Optimum reverse body bias with junction leakage

Reverse body bias raises the threshold voltage and so lowers the subthreshold current of an idle memory array. The same bias increases the tunnelling current through the drain junctions. If the first current falls exponentially with bias and the second rises exponentially, their sum has a single minimum. This page derives its position, the ratio of the two currents there, and the condition under which zero bias is best.

1. Premises and conventions

B is the magnitude of the reverse body bias, so B ≥ 0. The p-wells sit at −B relative to ground, and the n-wells sit at B above the supply. Supply voltage, temperature and stored data are held fixed. Both leakage currents are counted as positive magnitudes.

Subthreshold current. Each leaking transistor i carries a current

  I_i(B) = A_i · 10^(−(V_i + kB)/S).

Here A_i > 0 is a prefactor independent of B, and V_i is the magnitude of the threshold voltage at zero body bias. The number k > 0 is the threshold increase per volt of reverse bias. S > 0 is the subthreshold swing, the gate voltage that changes the current tenfold. The model takes k and S as independent of B and common to all leaking transistors.

Because 10^(−kB/S) = exp(−kB ln 10/S), every term in the sum over the array has the same dependence on B. The sum is therefore

  I_sub(B) = Is exp(−aB), with a = k ln 10/S and Is = Σ A_i · 10^(−V_i/S).   (1)

Junction current. The tunnelling leakage of all junctions together is modelled as

  I_jun(B) = Ij exp(cB), with Ij > 0 and c > 0.   (2)

Ij is the junction leakage at B = 0.

The quantity to be minimised is the total leakage current

  I(B) = Is exp(−aB) + Ij exp(cB).   (3)

2. The stationary point

Differentiating (3) gives

  dI/dB = −a Is exp(−aB) + c Ij exp(cB).   (4)

Setting this to zero gives

  a Is exp(−aB) = c Ij exp(cB).   (5)

Both sides are positive. Multiplying by exp(aB) and dividing by c Ij gives

  exp((a + c)B) = a Is/(c Ij).

The logarithm then yields one solution:

  B* = ln(a Is/(c Ij))/(a + c).   (6)

Dividing (5) by a Ij exp(cB) gives the current ratio at this point:

  I_sub(B*)/I_jun(B*) = c/a.   (7)

Equation (5) says that a small step in B removes as much subthreshold current as it adds junction current. This balances the slopes of the two currents, not the currents themselves. The currents are equal at a different bias, found from Is exp(−aB) = Ij exp(cB):

  B_eq = ln(Is/Ij)/(a + c), so that B* − B_eq = ln(a/c)/(a + c).

The two points coincide when a = c. If a > c, the optimum lies beyond the crossing, where the junction current is the larger one.

3. Proof that the stationary point is the minimum

Write B = B* + δ and let J = I_jun(B*). By (7), I_sub(B*) = (c/a)J, so the total at B* is

  I* = J(a + c)/a.

Moving by δ multiplies the subthreshold part by exp(−aδ) and the junction part by exp(cδ). Hence

  I(B* + δ) = J[(c/a) exp(−aδ) + exp(cδ)]
       = I* [c exp(−aδ) + a exp(cδ)]/(a + c).   (8)

For real x, exp(x) ≥ 1 + x, with equality at x = 0 alone. Applied to both exponentials, this gives

  c exp(−aδ) + a exp(cδ) ≥ c(1 − aδ) + a(1 + cδ) = a + c.

The terms linear in δ cancel. Therefore I(B* + δ) ≥ I*, with equality at δ = 0 alone, and B* is the global minimum of (3) over all real B.

The derivative of (8) is

  dI/dδ = I* · ac/(a + c) · [exp(cδ) − exp(−aδ)].   (9)

It is negative for δ < 0 and positive for δ > 0. The total thus falls strictly up to B* and rises strictly after it.

A second derivative at δ = 0 gives I* ac. To second order in δ, the relative penalty for missing the optimum is therefore acδ²/2.

4. Restriction to reverse bias

Formula (6) can return a negative number, which would mean forward bias. The search here is restricted to B ≥ 0. From (6), B* is positive exactly when

  a Is > c Ij.   (10)

If (10) holds, B* is the best reverse bias. If it fails, then B* ≤ 0, and by (9) the total rises throughout B > 0. Zero bias is then the best choice. Both cases are contained in

  B_opt = max(0, B*).

Condition (10) can also be read from (4) at B = 0, where the slope is c Ij − a Is. Reverse bias helps if the initial slope is negative.

The ratio c/a in (7) belongs to the stationary point. When B* < 0 and the bias is held at zero, the ratio of the currents is Is/Ij, which is then smaller than c/a.

5. The minimum leakage

From (6),

  exp(−aB*) = (c Ij/(a Is))^(a/(a + c)).

By (7) the junction current at B* is a/c times the subthreshold current. The total is therefore

  I* = Is (1 + a/c) (c Ij/(a Is))^(a/(a + c)).   (11)

Dividing by I(0) = Is + Ij gives the fraction of the zero-bias leakage that remains. This fraction depends on Is and Ij through their ratio alone. Copying the same array several times multiplies both currents equally and leaves B* and the fraction unchanged.

6. What a higher threshold does to the optimum

Let every zero-bias threshold rise by ΔV, with k, S, c, Ij and the prefactors A_i unchanged. By (1), Is is multiplied by 10^(−ΔV/S) = exp(−aΔV/k). Inserting this in (6) lowers B* by

  aΔV/(k(a + c)).   (12)

A built-in threshold increase thus replaces part of the increase that body bias would supply. The optimum reaches zero when the reduced subthreshold current satisfies a Is · 10^(−ΔV/S) = c Ij, which gives

  ΔV₀ = S log₁₀(a Is/(c Ij)).   (13)

For a larger threshold increase, zero is the best reverse bias.

7. Illustration: a high-threshold standby SRAM array

The array has Is/Ij = 3 at zero body bias. The remaining parameters describe a model array and are assumed: k = 0.1 V of threshold per volt of bias, S = 90 mV per decade, and c = 2 per volt.

Equation (1) gives

  a = k ln 10/S = 2.56 per volt.

The argument of the logarithm in (6) is

  a Is/(c Ij) = 3.84.

It exceeds 1, so condition (10) holds and reverse bias lowers the leakage. The optimum is

  B* = 0.295 V.

With currents in units of Ij, the balance is:

  At zero bias: subthreshold 3, junction 1, total 4.
  At B*: subthreshold 1.41, junction 1.80, total 3.21.

The current ratio at the optimum is 0.782, equal to c/a. Here a > c, so the junction current is the larger one at the optimum, as section 2 requires. Total leakage is 19.6 percent below its zero-bias value.

Too much bias gives this saving back. Beyond B* the total rises without bound, so it passes its zero-bias value once more. Solving I(B) = I(0) numerically for B > 0 gives B = 0.607 V. Any larger reverse bias makes this model array leak more than no bias at all.

B is varied in the figure, which shows the two leakage currents and their total in units of Ij, with Is/Ij = 3, k = 0.1 V per volt, S = 90 mV per decade and c = 2 per volt held fixed. The total is lowest at B*, a little beyond the crossing of the two currents, and later climbs back through the horizontal line that marks its zero-bias value.

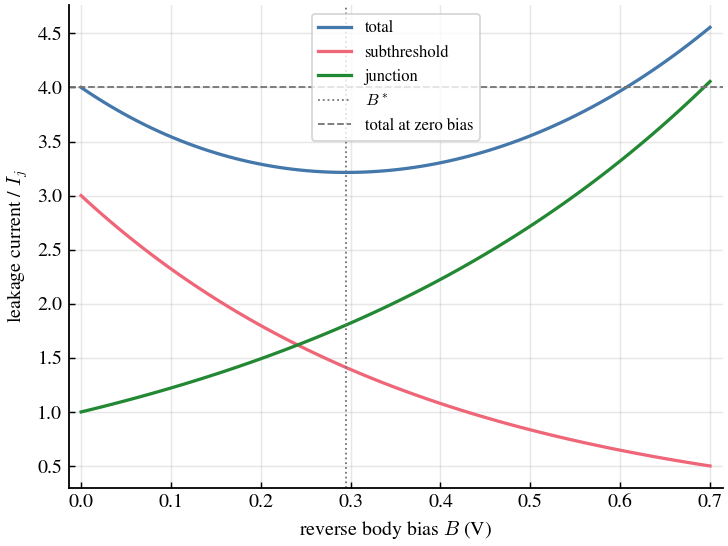

Finally, (13) gives ΔV₀ = 52.6 mV. If the thresholds were raised by this amount or more under the premises of section 6, the best reverse body bias would be zero.